\section*{Chemical potential of a stressed free surface}

At a traction-free surface of a one-component crystal with isotropic surface energy $\gamma$, the chemical potential of the atoms is
\begin{equation}
\mu=\mu_0+\Omega\,(w+\gamma\kappa). \label{eq:result}
\end{equation}
Here $\mu_0$ is the chemical potential at a flat, unstressed surface, $\Omega$ is the volume per atom, $w$ is the elastic energy density at the surface point considered, and $\kappa$ is the sum of the two principal curvatures, positive where the solid is convex. The derivation adds atoms to the surface, lets the stress field readjust, and computes the change of free energy per added atom.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The temperature is fixed and uniform. The crystal has one component and no vacancies. Atoms added at the surface continue its lattice coherently.
\item Strains are small and are measured from the unstressed crystal. Volumes, areas, normals and curvatures refer to this unstressed reference shape. The reference volume per atom is $\Omega$, so a crystal of reference volume $V$ holds $N=V/\Omega$ atoms.
\item The elastic energy per unit reference volume, $w(\varepsilon)$, is the isothermal free energy of straining, with $w(0)=0$. The strain is $\varepsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$ for a displacement $u$, and the stress is $\sigma_{ij}=\partial w/\partial\varepsilon_{ij}$. Repeated indices are summed. There are no body forces.
\item The surface energy $\gamma$ per unit reference area depends neither on orientation nor on strain.
\item The boundary consists of a free surface $\Gamma$ and a held part $S$. On $\Gamma$ the traction vanishes, $\sigma_{ij}n_j=0$, with $n$ the outward unit normal. On $S$ each component of the displacement is either prescribed or has zero conjugate traction. The prescribed values stay fixed while atoms are added.
\item The normal is continuous along $\Gamma$, and the curvature is piecewise continuous. The displacement is smooth enough for the derivatives and the integral theorems used below.
\end{enumerate}

Premise 4 makes premise 5 consistent: at a fixed reference shape the surface energy does not change with $u$, so it exerts no traction on the bulk.

The free energy of the crystal is
\begin{equation}
F=\mu_0 N+\int_V w\,dV+\gamma A, \label{eq:F}
\end{equation}
where $A$ is the area of $\Gamma$. The surface energy of $S$ is a constant and is omitted. The coefficient of $N$ is the free energy per atom of the unstressed bulk crystal. It will turn out to equal the chemical potential of a flat, unstressed surface, which justifies the symbol $\mu_0$.

\subsection*{What has to be computed}

Let every point $r$ of $\Gamma$ move to $r+t\,v\,n$, where $v$ is a smooth function on $\Gamma$ that vanishes near the edge shared with $S$, and $t$ is a small parameter. Positive $v$ adds material. The elastic field is in equilibrium at each $t$. Derivatives with respect to $t$ are taken at $t=0$ and marked by a dot.

A surface element $dA$ gains reference volume at the rate $v\,dA$, and therefore atoms at the rate $v\,dA/\Omega$:
\begin{equation}
\dot N=\int_\Gamma \frac{v}{\Omega}\,dA. \label{eq:N}
\end{equation}
The local chemical potential is the free energy gained per atom added at a point. It is thus the function $\mu$ on $\Gamma$ that satisfies
\begin{equation}
\dot F=\int_\Gamma \mu\,\frac{v}{\Omega}\,dA \quad\text{for every admissible } v. \label{eq:def}
\end{equation}
The task is to bring $\dot F$ into this form.

\subsection*{Step 1: the elastic energy}

The elastic energy changes for two reasons: the domain grows, and the displacement field inside it readjusts. The Reynolds transport theorem separates them:
\begin{equation}
\frac{d}{dt}\int_V w\,dV=\int_\Gamma w\,v\,dA+\int_V \dot w\,dV. \label{eq:transport}
\end{equation}
In the last integral $\dot w$ is taken at a fixed reference point. Where the moving surface leaves such a point outside the crystal, a smooth extension of the displacement field is used.

By the chain rule and the symmetry of the stress,
\begin{equation}
\dot w=\sigma_{ij}\,\dot\varepsilon_{ij}=\sigma_{ij}\,\partial_j\dot u_i .
\end{equation}
The product rule and the divergence theorem then give
\begin{equation}
\int_V\dot w\,dV=\int_{\Gamma\cup S}\dot u_i\,\sigma_{ij}n_j\,dA-\int_V \dot u_i\,\partial_j\sigma_{ij}\,dV=0. \label{eq:zero}
\end{equation}
Each contribution vanishes separately:
\begin{itemize}
\item In the volume, $\partial_j\sigma_{ij}=0$ by mechanical equilibrium.
\item On $\Gamma$, the traction $\sigma_{ij}n_j$ is zero.
\item On $S$, a component with prescribed displacement has $\dot u_i=0$, and every other component has zero traction.
\end{itemize}
The readjustment of the field therefore costs no energy to first order, and
\begin{equation}
\frac{d}{dt}\int_V w\,dV=\int_\Gamma w\,v\,dA. \label{eq:elastic}
\end{equation}

\subsection*{Step 2: the surface energy}

At a point of $\Gamma$ let $e_1$ and $e_2$ be the orthonormal principal directions, and let $\partial_1$ and $\partial_2$ be derivatives with respect to arc length along them. The sign convention for the principal curvatures is
\begin{equation}
\partial_i n=\kappa_i e_i \quad\text{(no sum)}.
\end{equation}
A solid sphere of radius $R$ has $n=r/R$ when its centre is the origin, so both its curvatures are $+1/R$. Convex shapes thus count as positive.

The tangent vectors of the displaced surface are
\begin{equation}
\partial_i(r+t\,v\,n)=(1+t\kappa_i v)\,e_i+t\,(\partial_i v)\,n .
\end{equation}
Their scalar products form the matrix
\begin{equation}
g=\begin{pmatrix}(1+t\kappa_1v)^2+t^2(\partial_1v)^2 & t^2\,\partial_1v\,\partial_2v\\ t^2\,\partial_1v\,\partial_2v & (1+t\kappa_2v)^2+t^2(\partial_2v)^2\end{pmatrix},
\end{equation}
and an area element is multiplied by $\sqrt{\det g}$. The gradients of $v$ enter at order $t^2$, so
\begin{equation}
\sqrt{\det g}=1+t\,(\kappa_1+\kappa_2)\,v+O(t^2).
\end{equation}
With $\kappa=\kappa_1+\kappa_2$ the area changes at the rate
\begin{equation}
\dot A=\int_\Gamma\kappa\,v\,dA. \label{eq:area}
\end{equation}
This $\kappa$ is twice the mean curvature. It equals $2/R$ on a solid sphere and $1/R$ on a solid cylinder of radius $R$.

\subsection*{Step 3: the chemical potential}

Differentiating \eqref{eq:F} and inserting \eqref{eq:N}, \eqref{eq:elastic} and \eqref{eq:area} yields
\begin{equation}
\dot F=\int_\Gamma\left[\mu_0+\Omega\,(w+\gamma\kappa)\right]\frac{v}{\Omega}\,dA .
\end{equation}
Subtracting the definition \eqref{eq:def} leaves
\begin{equation}
\int_\Gamma\left[\mu_0+\Omega\,(w+\gamma\kappa)-\mu\right]\frac{v}{\Omega}\,dA=0
\end{equation}
for every admissible $v$. By the fundamental lemma of the calculus of variations, the bracket vanishes wherever it is continuous. This is the result \eqref{eq:result}. For $w=0$ and $\kappa=0$ it gives $\mu=\mu_0$, as announced.

If a small number $\delta N$ of atoms moves from a surface point $P$ to a surface point $Q$, the free energy changes to first order by
\begin{equation}
\delta F=(\mu_Q-\mu_P)\,\delta N. \label{eq:transfer}
\end{equation}
A transfer toward lower $\mu$ therefore lowers the free energy.

\subsection*{Check on a shell whose stress field readjusts}

Step 1 rests on the cancellation in \eqref{eq:zero}. A spherical shell tests it, because its whole displacement field changes when its outer radius grows.

Take an isotropic elastic shell with bulk modulus $K$ and shear modulus $G$. Its inner surface, at radius $a$, has the prescribed radial displacement $u_0$. Its outer surface, at radius $b$, is free. With $\rho$ the distance from the centre, the radial equilibrium equation has the solution
\begin{equation}
u=A_1\rho+\frac{B_1}{\rho^2},\qquad \sigma_{\rho\rho}=3KA_1-\frac{4GB_1}{\rho^3}.
\end{equation}
The conditions $u(a)=u_0$ and $\sigma_{\rho\rho}(b)=0$ fix the coefficients:
\begin{equation}
A_1=\frac{4Ga^2u_0}{D},\qquad B_1=\frac{3Kb^3a^2u_0}{D},\qquad D=4Ga^3+3Kb^3 .
\end{equation}
The energy density is $w=\tfrac92KA_1^2+6GB_1^2/\rho^6$. At the free surface it equals
\begin{equation}
w(b)=\frac{18\,(3KG+4G^2)\,K\,a^4u_0^2}{D^2}.
\end{equation}
Integrating the energy density over the shell gives the total elastic energy
\begin{equation}
U(b)=\int_a^b 4\pi\rho^2\,w\,d\rho=\frac{24\pi KG\,a\,u_0^2\,(b^3-a^3)}{D}.
\end{equation}
Since $D$ also depends on $b$, the quotient rule gives
\begin{equation}
\frac{dU}{db}=\frac{72\pi\,(3KG+4G^2)\,K\,a^4u_0^2\,b^2}{D^2}=4\pi b^2\,w(b).
\end{equation}
This is \eqref{eq:elastic} for uniform growth. The number of atoms grows by $dN/db=4\pi b^2/\Omega$, and the surface energy $4\pi\gamma b^2$ grows by $8\pi\gamma b$. Hence
\begin{equation}
\frac{dF/db}{dN/db}=\mu_0+\Omega\left(w(b)+\frac{2\gamma}{b}\right),
\end{equation}
in agreement with \eqref{eq:result} for $\kappa=2/b$.

\subsection*{Illustration: rounded top corner of a strained Si fin}

\paragraph{Model.} A straight fin runs along a cubic axis, taken as $y$. The $x$ axis points across the fin and the $z$ axis upward, both along the other cubic axes. The flat top and each vertical sidewall are joined by a quarter-cylinder of radius $r_c=$ 5 nm. The end planes prescribe a longitudinal strain $\varepsilon=$ 1\,\% and exert no shear. The base plane $z=0$ prescribes $u_z=0$ and exerts no shear. The top, the sidewalls and the corners are free.

The elastic constants are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). The model uses them as isothermal constants. It further assumes an isotropic surface energy $\gamma=$ 1 J/m$^2$ and an atomic volume $\Omega=$ 0.02 nm$^3$. The energies below are therefore results of the model.

\paragraph{Elastic energy density.} Try the uniform strain $\varepsilon_{yy}=\varepsilon$, $\varepsilon_{xx}=\varepsilon_{zz}=\varepsilon_t$ without shear. Zero transverse stress requires
\begin{equation}
\sigma_{xx}=C_{12}\,\varepsilon+(C_{11}+C_{12})\,\varepsilon_t=0,
\qquad \varepsilon_t=-\frac{C_{12}}{C_{11}+C_{12}}\,\varepsilon .
\end{equation}
The longitudinal stress is then
\begin{equation}
\sigma_{yy}=C_{11}\varepsilon+2C_{12}\varepsilon_t=E\varepsilon,\qquad
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\end{equation}
No other stress component is present. The normals of the top, the sidewalls and the rounded corners are all perpendicular to $y$, so these surfaces are free of traction. The end and base conditions hold as well. Since $C_{11}>C_{12}>0$ and $C_{44}>0$, the elastic energy is positive definite, and Kirchhoff's uniqueness theorem makes this strain field the solution.

The energy density is consequently the same at the corner and on the flat top:
\begin{equation}
w=\tfrac12E\varepsilon^2 .
\end{equation}
The values are $E=$ 130 GPa and $w=$ 6.50 MJ/m$^3$.

\paragraph{Chemical potentials.} The corner is curved in the cross-section and straight along the fin, so $\kappa=1/r_c$. On the flat top $\kappa=0$. Equation \eqref{eq:result} gives
\begin{equation}
\mu_{\text{top}}-\mu_0=\Omega w,\qquad
\mu_{\text{corner}}-\mu_0=\Omega w+\frac{\Omega\gamma}{r_c}.
\end{equation}
The elastic term is $\Omega w=$ 0.812 meV per atom, and the curvature term is $\Omega\gamma/r_c=$ 25.0 meV per atom. Their sum puts the corner 25.8 meV above a flat, unstressed surface. The two terms would be equal at a corner radius $\gamma/w=$ 154 nm. The fin's corner radius is smaller than this, so the curvature term is the larger one.

The curvature term falls as $1/r_c$ and crosses the constant elastic term at $r_c=\gamma/w$. The figure shows both terms and their sum, $\mu_{\text{corner}}-\mu_0$, against the corner radius on logarithmic axes, with $\varepsilon=$ 1\,\%, $\gamma=$ 1 J/m$^2$ and $\Omega=$ 0.02 nm$^3$ held fixed. Far to the left of the crossing the sum follows the curvature term, and far to the right it levels off toward the elastic term.

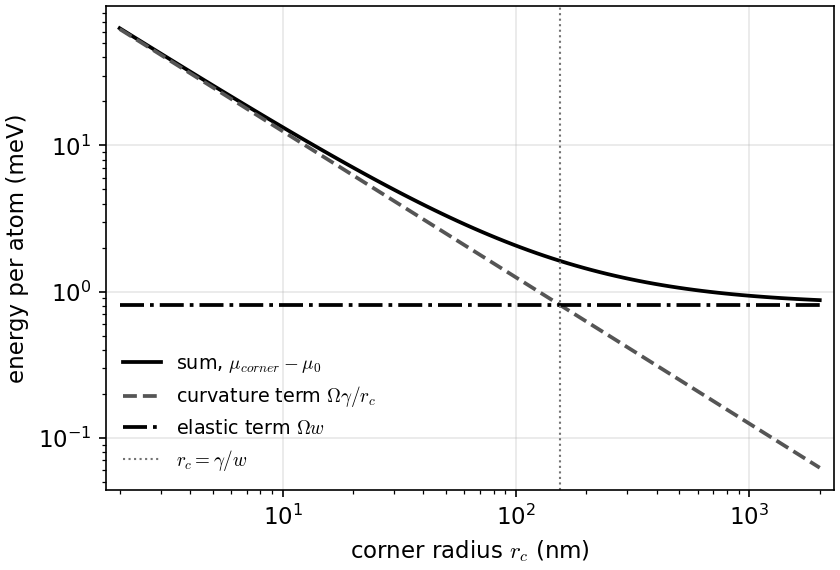

The elastic term cancels between the corner and the top. By \eqref{eq:transfer}, moving atoms from the corner to the flat top lowers the free energy by 25.0 meV per atom, to first order in the number moved.